\section*{The condensation threshold of ammonium fluoride}

\textbf{Student:} In my tungsten nitride cycle, WF$_6$ leaves W--F groups on the surface. The ammonia pulse then exchanges them for W--NH$_2$ and releases HF. HF is a gas, so the pump takes it away. Where would a solid come from?

\textbf{Lecturer:} From HF meeting the ammonia that released it. Write the salt's reaction as a dissociation:
\begin{equation}
\mathrm{NH_4F(s)} \rightleftharpoons \mathrm{NH_3(g)} + \mathrm{HF(g)} .
\end{equation}
Let $\Delta H>0$ and $\Delta S$ be its standard enthalpy and entropy per mole of salt, with reference pressure $p_0$ for each gas. My premises are ideal gases, a pure salt whose chemical potential does not depend on pressure, $\Delta H$ and $\Delta S$ independent of temperature, and partial pressures held fixed by the flow. Then the salt is the stable side below
\begin{equation}
T_c=\frac{\Delta H}{\Delta S-R\ln Q},\qquad Q=\frac{p_{\mathrm{NH_3}}\,p_{\mathrm{HF}}}{p_0^2},
\end{equation}
provided the denominator is positive.

\textbf{Student:} You have given me a formula. I want to see something condense.

\textbf{Lecturer:} Then take one site at the end of a column of existing salt. It is either empty or holds one NH$_4$F unit. To fill it, one NH$_3$ and one HF must leave the gas together. That makes two states, and the gas acts as a reservoir.

\textbf{Student:} Two states with what weights?

\textbf{Lecturer:} Give the empty state weight 1. The filled state has weight
\begin{equation}
z=\exp\!\left[\frac{\mu_{\mathrm{NH_3}}+\mu_{\mathrm{HF}}-\mu_s}{RT}\right],
\end{equation}
where the $\mu$ are molar chemical potentials and $\mu_s$ is that of the salt. Each gas contributes its standard potential plus $RT\ln(p_i/p_0)$. The standard parts combine to $\Delta H-T\Delta S$, so
\begin{equation}
\ln z=\frac{\Delta H}{RT}-\frac{\Delta S}{R}+\ln Q .
\end{equation}
The partition function is $1+z$, and the probability that the site is filled is
\begin{equation}
\theta=\frac{z}{1+z}.
\end{equation}
It equals one half when $z=1$. Setting $\ln z=0$ and solving for $T$ gives $T_c$. Putting $T_c$ back in gives
\begin{equation}
\ln z=\frac{\Delta H}{R}\left(\frac1T-\frac1{T_c}\right).
\end{equation}
Since $\Delta H>0$, cooling below $T_c$ makes $z>1$, and the filled state wins.

\textbf{Student:} That isn't a threshold. Your $\theta$ is a smooth curve, and you picked one half because it suits you.

\textbf{Lecturer:} A fair objection, so let the column grow. Allow $n=0,1,\dots,N$ added units in single file, each with the same $\mu_s$. State $n$ has weight $z^n$. For $z\neq1$, summing the geometric series gives the mean filling
\begin{equation}
f_N=\frac{\langle n\rangle}{N}=\frac1N\left[\frac{z}{1-z}-\frac{(N+1)z^{N+1}}{1-z^{N+1}}\right].
\end{equation}
At $z=1$ all $N+1$ states have equal weight, so $f_N=1/2$ for every $N$. The half-filling point does not move when the column gets longer.

\textbf{Student:} But does the curve get steeper?

\textbf{Lecturer:} The derivative of $\langle n\rangle$ with respect to $\ln z$ is the variance of $n$. For $N+1$ equally likely values that variance is $N(N+2)/12$. With $d\ln z/dT=-\Delta H/(RT^2)$,
\begin{equation}
\left.\frac{df_N}{dT}\right|_{T_c}=-\frac{N+2}{12}\,\frac{\Delta H}{RT_c^2}.
\end{equation}
The slope grows without bound as $N$ grows. Away from $T_c$, let $N\to\infty$. For $z<1$ the mean number of added units tends to the finite value $z/(1-z)$, so $f_N\to0$. For $z>1$ the mean number of empty places tends to $1/(z-1)$, so $f_N\to1$. The smooth curve has become a step at $T_c$.

\textbf{Student:} Put numbers in. I don't trust a step I can't tabulate.

\textbf{Lecturer:} For a model salt I assume $\Delta H=150$ kJ/mol and $\Delta S=300$ J/(mol K). The results therefore belong to the model. Take $p_0=10^{5}$ Pa, ammonia at 100 Pa and HF at 1 Pa. Then $Q=1.00 \times 10^{-8}$ and
\begin{equation}
T_c=331.0\ \mathrm{K}.
\end{equation}
Now compare one site with a column of 100 places, on either side of the threshold:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $z$ & $f_N$, $N=1$ & $f_N$, $N=100$ \\
\hline
320 & 6.523 & 0.867 & 0.998 \\
331.0 & 1 & 1/2 & 1/2 \\
340 & 0.237 & 0.191 & 0.003 \\
\end{tabular}
\end{center}

The single site hesitates on both sides. The long column is nearly full on the cold side and nearly empty on the warm side. Both have the same midpoint.

The longer the column, the more steeply its filling falls through one half at $T_c$. The curves show $f_N$ against temperature for a single site and two longer columns of the model salt, with ammonia held at 100 Pa and HF at 1 Pa.

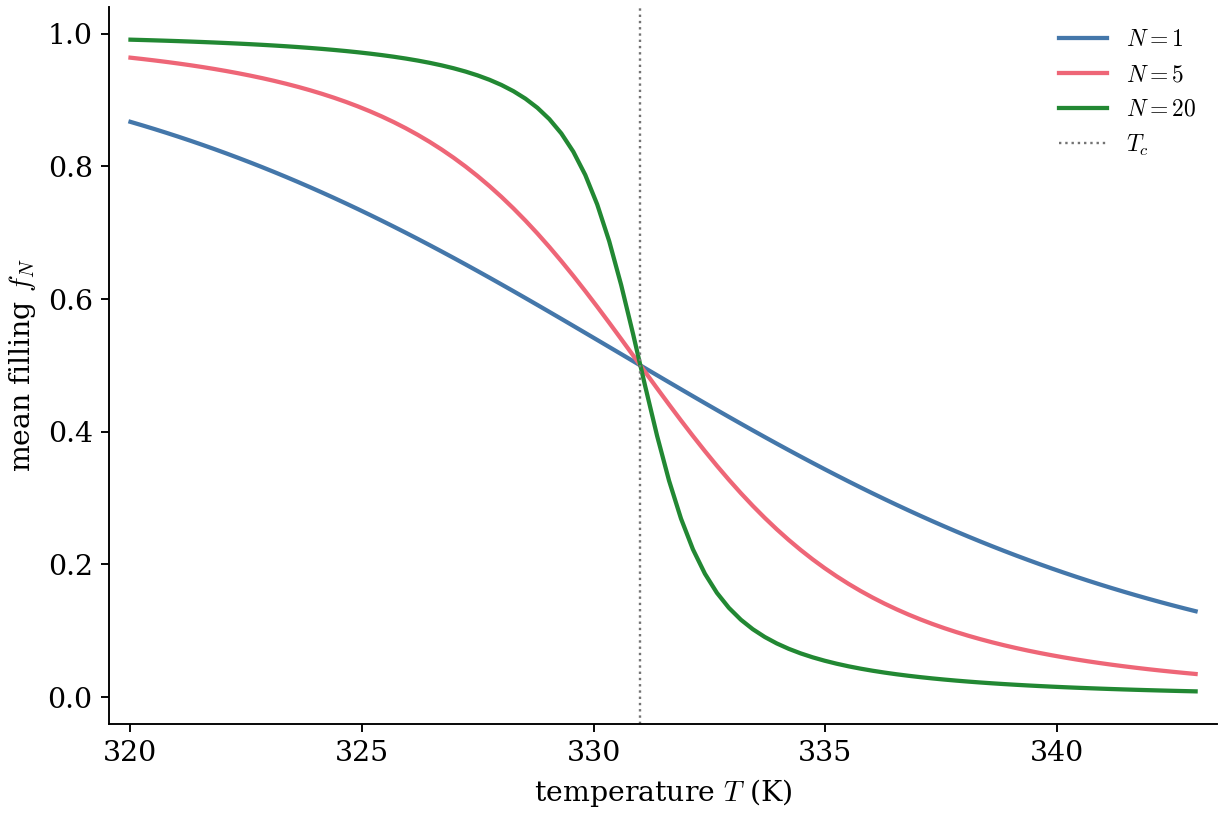

\textbf{Student:} So a wall at 340 K is safe. I'll write that in the recipe.

\textbf{Lecturer:} Write the pressures next to it. Suppose a larger dose of W--F groups raises HF to 10 Pa while ammonia stays the same. The threshold moves to 345.6 K, which is above your wall temperature. The model wall now favours salt.

\textbf{Student:} Then HF is the culprit, and I can use as much ammonia as I like.

\textbf{Lecturer:} Look at $Q$. It contains the product of the two pressures. Multiply the ammonia pressure by that same factor and leave HF at its first value: $Q$ is the same, and so is $T_c$. The inverse form makes the dependence plain:
\begin{equation}
\frac1{T_c}=\frac{\Delta S-R\ln Q}{\Delta H}.
\end{equation}
Every equal factor in $Q$ lowers $1/T_c$ by an equal amount.

\textbf{Student:} One more complaint. You chose $p_0$. If I choose another reference pressure $p_0'$, your threshold moves.

\textbf{Lecturer:} It would if $\Delta S$ stayed put. Changing the reference lowers the standard entropy of each gas by $R\ln(p_0'/p_0)$, and there are two gases:
\begin{equation}
\Delta S'=\Delta S-2R\ln\frac{p_0'}{p_0},\qquad
-R\ln Q'=-R\ln Q+2R\ln\frac{p_0'}{p_0}.
\end{equation}
The sum in the denominator is unchanged, and $T_c$ with it. What you may not do is combine a $\Delta S$ for one reference pressure with a $Q$ for another.

\textbf{Student:} And the general statement, without columns and sites?

\textbf{Lecturer:} The reaction free energy of dissociation at the actual pressures is
\begin{equation}
\Delta G=\Delta H-T\Delta S+RT\ln Q=RT\ln z .
\end{equation}
If $\Delta G>0$, dissociation is uphill and the gases lower their free energy by forming salt. If $\Delta G<0$, salt lowers its free energy by dissociating. The sign changes at $z=1$, so bulk thermodynamics and the two-state site give the same $T_c$. The site supplies the midpoint, and the limit of a long column supplies the sharp threshold.